# Scale length of rectangular gate-all-around and tri-gate bodies

The potential of the source or drain enters a gated body as a sum of decaying modes. We define the **scale length** $\lambda$ as the decay length of the slowest mode, which falls as $e^{-x/\lambda}$ along the channel. For a rectangular body of width $W$ and thickness $H$, with an insulator of zero thickness,

$$\frac{1}{\lambda^2}=\left(\frac{\pi}{W}\right)^2+\left(\frac{\pi}{H_*}\right)^2,\qquad H_*=\begin{cases}H&\text{gate-all-around (GAA)}\\2H&\text{tri-gate.}\end{cases}\tag{1}$$

This page obtains (1) from a model with one mode, evaluates it for a silicon nanosheet, and compares it with the full mode expansion.

## Premises and conventions

- The body occupies $0<x<L$ from source to drain, $0<y<W$ across the width, and $0<z<H$ measured downward from the top face.
- Its permittivity is uniform and isotropic. It is undoped, and mobile charge is omitted, which is our model of the subthreshold state.
- The insulator has zero thickness, so every gated face is at one potential $\phi_G$ set by the gate.
- In the GAA body all four side faces are gated. In the tri-gate body the bottom face $z=H$ is instead a zero-field boundary, meaning that the normal component of the field vanishes there.
- The potential on the end faces $x=0$ and $x=L$ is prescribed.

Let $u=\phi-\phi_G$, where $\phi$ is the electrostatic potential. Gauss's law gives

$$\frac{\partial^2u}{\partial x^2}+\frac{\partial^2u}{\partial y^2}+\frac{\partial^2u}{\partial z^2}=0,\tag{2}$$

with $u=0$ on gated faces and $\partial u/\partial z=0$ on a zero-field bottom face. The permittivity has cancelled, so no material constant of silicon enters the results.

## The one-mode model

Take a single transverse function,

$$u=a(x)\,f(y,z),\qquad f=\sin\frac{\pi y}{W}\,\sin\frac{\pi z}{H_*}.$$

The function $f$ vanishes on the top face and both sidewalls. At the bottom face there are two cases:

- With $H_*=H$, the factor $\sin(\pi z/H_*)$ vanishes at $z=H$. Half a wave fits into the thickness, and the GAA condition is met.
- With $H_*=2H$, its derivative vanishes at $z=H$. A quarter wave fits into the thickness, and the tri-gate condition is met.

In both cases $f$ peaks at the value 1 on the line $y=W/2$, $z=H_*/2$. This **peak line** is the axis of the GAA body and the middle of the bottom face of the tri-gate body.

The model is completed by giving the end faces the same shape: $u=U_Sf$ at the source and $u=U_Df$ at the drain, with $U_S,U_D>0$. Inserting $u=af$ into (2) and dividing by $f$ leaves

$$a''=\left[\left(\frac{\pi}{W}\right)^2+\left(\frac{\pi}{H_*}\right)^2\right]a=\frac{a}{\lambda^2}.$$

This is (1): the curvatures imposed by the gates in the two transverse directions add, and the curvature along the channel balances their sum. With $\ell=L/\lambda$, the solution that meets the end values is

$$a(x)=\frac{U_S\sinh[(L-x)/\lambda]+U_D\sinh(x/\lambda)}{\sinh\ell}.\tag{3}$$

The product $af$ satisfies (2) and every boundary condition. By the uniqueness theorem for Laplace's equation it is the exact potential of this model.

### Barrier lowering

An electron has potential energy $-q\phi$, with $q$ the elementary charge. In each cross-section this energy is lowest on the peak line, and along that line it is highest where $a$ is smallest. Since the minimum $a_{\min}$ tends to zero as $L\to\infty$, the barrier lies $q\,a_{\min}$ below that of a long channel at the same gate potential.

Write (3) as $a=Ae^{-x/\lambda}+Be^{x/\lambda}$, with

$$A=\frac{U_Se^{\ell}-U_D}{2\sinh\ell},\qquad B=\frac{U_D-U_Se^{-\ell}}{2\sinh\ell}.$$

The minimum lies inside the channel when $a'(0)<0<a'(L)$, that is, when $1/\cosh\ell<U_D/U_S<\cosh\ell$. Setting $a'=0$ then gives

$$x_0=\frac{\lambda}{2}\ln\frac{A}{B},\qquad a_{\min}=2\sqrt{AB}=\frac{\sqrt{2U_SU_D\cosh\ell-U_S^2-U_D^2}}{\sinh\ell}.\tag{4}$$

For $U_S=U_D=U$ this reduces to $U/\cosh(\ell/2)$. For large $\ell$ it approaches $2\sqrt{U_SU_D}\,e^{-L/2\lambda}$, so the lowering decays with gate length on the scale $2\lambda$.

## Numbers for the nanosheet

The sheet has $W$ = 30 nm and $H$ = 5 nm. We assume a gate length $L$ = 15 nm and a source amplitude $U_S$ = 0.5 V. The drain amplitude is taken as $U_D=U_S+V_{DS}$, with a bias $V_{DS}$ = 0.7 V. The barrier figures belong to the model with these assumed parameters.

| Quantity | GAA | Tri-gate |
|---|---|---|
| $\lambda$ (nm) | 1.57 | 3.02 |
| Wide-sheet limit $H_*/\pi$ (nm) | 1.59 | 3.18 |
| $\ell=L/\lambda$ | 9.55 | 4.97 |
| $a_{\min}$ at zero drain bias (mV) | 8.42 | 82.9 |
| $a_{\min}$ with drain bias (mV) | 13.0 | 128 |
| Drain-induced change of $a_{\min}$ (mV) | 4.62 | 45.1 |
| $x_0$ with drain bias (nm) | 6.81 | 6.16 |

From (1), the two scale lengths are in the ratio

$$\frac{\lambda_{\text{tri}}}{\lambda_{\text{GAA}}}=2\sqrt{\frac{W^2+H^2}{W^2+4H^2}},$$

which runs from 1 for $W\ll H$ to 2 for $W\gg H$. For our sheet it is 1.92, and losing the bottom gate multiplies the drain-induced lowering by 9.8. Because the geometry enters $a_{\min}$ through $\ell$, the tri-gate body needs a gate length of 28.9 nm to match the GAA barrier. If the same rectangle stands upright as a fin, with $W$ and $H$ exchanged, the ungated face is a narrow one and the ratio is 1.01.

Compared with the GAA body, the tri-gate body has nearly the same scale length when it is narrow and almost twice the scale length when it is wide, as the plot of (1) against $W$ at fixed $H$ = 5 nm shows. The curves merge for $W\ll H$, where the sidewalls set $\lambda\approx W/\pi$, and level off at $H/\pi$ and $2H/\pi$ for $W\gg H$. Our sheet, at $W$ = 30 nm, lies only 1.4 % (GAA) and 5.1 % (tri-gate) below these wide-sheet limits.

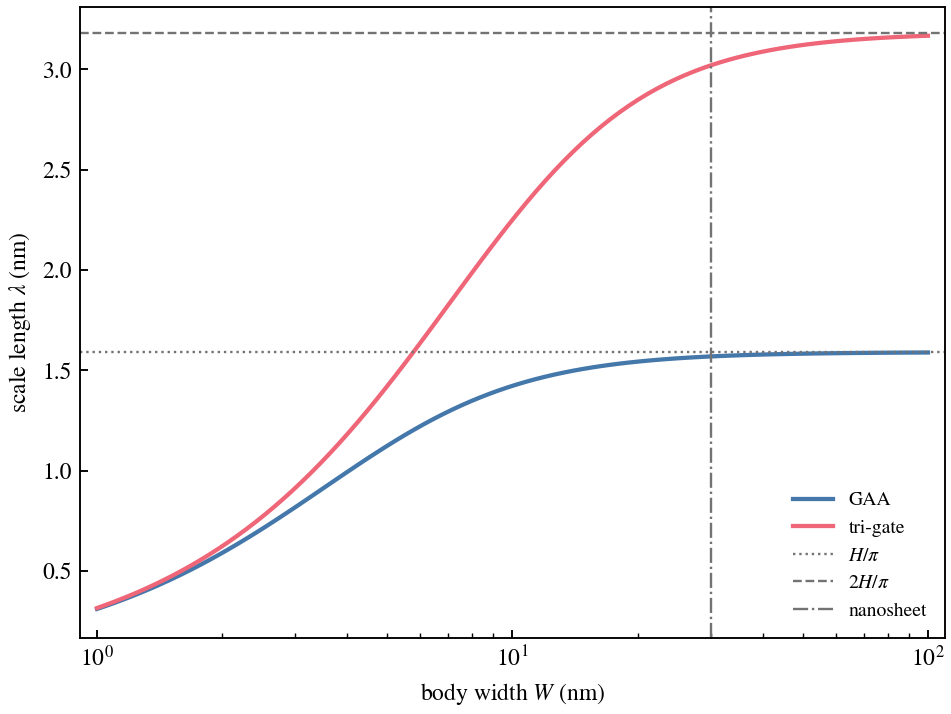

## The general statement

Now allow any square-integrable potentials on the end faces. The functions

$$f_{mn}=\sin\frac{m\pi y}{W}\,\sin\frac{n\pi z}{H_*},\qquad k_{mn}^2=\left(\frac{m\pi}{W}\right)^2+\left(\frac{n\pi}{H_*}\right)^2$$

meet the side conditions for $m=1,2,3,\dots$, with $n=1,2,3,\dots$ in the GAA body and $n=1,3,5,\dots$ in the tri-gate body. By the Sturm–Liouville theorem each set is complete and orthogonal on the cross-section.

The tri-gate set consists of those modes of a GAA body of thickness $2H$ that are even about its midplane. A tri-gate body joined to its mirror image in the bottom face is therefore a GAA body twice as thick, which explains the replacement of $H$ by $2H$.

Expand $u=\sum a_{mn}(x)f_{mn}$. Equation (2) separates into $a_{mn}''=k_{mn}^2a_{mn}$, so each amplitude has the form (3), with $1/k_{mn}$ in place of $\lambda$ and the Fourier coefficients of the end faces in place of $U_S$ and $U_D$. The smallest decay constant is $k_{11}=1/\lambda$. Since $f_{11}=f$ is positive throughout the interior, an end-face potential of one sign has a nonzero coefficient in this mode. The one-mode model thus gives the scale length of the general problem, and the shape of the end-face potential sets the weights of the modes.

## Comparison with uniform end faces

Hold both end faces at the constant value $u=U$. In both geometries the Fourier coefficients are $16U/(\pi^2mn)$ for odd $m$ and $n$, and zero otherwise. On the peak line at $x=L/2$, the ratio $S=u/U$ is

$$S(L)=\frac{16}{\pi^2}\sum_{m,n\ \text{odd}}\frac{(-1)^{(m+n)/2-1}}{mn\,\cosh(k_{mn}L/2)}.\tag{5}$$

The first term, $S_1=16/[\pi^2\cosh(L/2\lambda)]$, is the one-mode model with end amplitudes $16U/\pi^2$. Relative to it, each other term is at most $(2/mn)\,e^{-(k_{mn}-k_{11})L/2}$ in magnitude, so $S/S_1\to1$ as $L\to\infty$. An apparent scale length can be read from two gate lengths,

$$\lambda_{\text{app}}=\frac{L}{2\ln[S(L)/S(2L)]},$$

and it tends to $\lambda$ in the same limit. Summing (5) for the nanosheet gives:

| $L$ (nm) | $S/S_1$, GAA | $\lambda_{\text{app}}$ (nm), GAA | $S/S_1$, tri-gate | $\lambda_{\text{app}}$ (nm), tri-gate |
|---|---|---|---|---|
| 15 | 0.838 | 1.589 | 0.875 | 3.121 |
| 30 | 0.887 | 1.582 | 0.942 | 3.050 |
| 60 | 0.954 | 1.573 | 0.989 | 3.023 |
| $\infty$ | 1 | 1.570 | 1 | 3.020 |

The slowest correction in (5) is the mode $m=3$, $n=1$, which enters with a negative sign. Its decay length is 1.42 nm in the GAA body and 2.25 nm in the tri-gate body. These lengths are within a factor of 3/2 of the respective $\lambda$, because the thickness supplies most of $1/\lambda^2$ in this wide sheet.

At $L$ = 15 nm the full sum lies 16 % (GAA) and 13 % (tri-gate) below its first term. The apparent scale length at that gate length exceeds the value from (1) by 1.2 % and 3.4 %, respectively.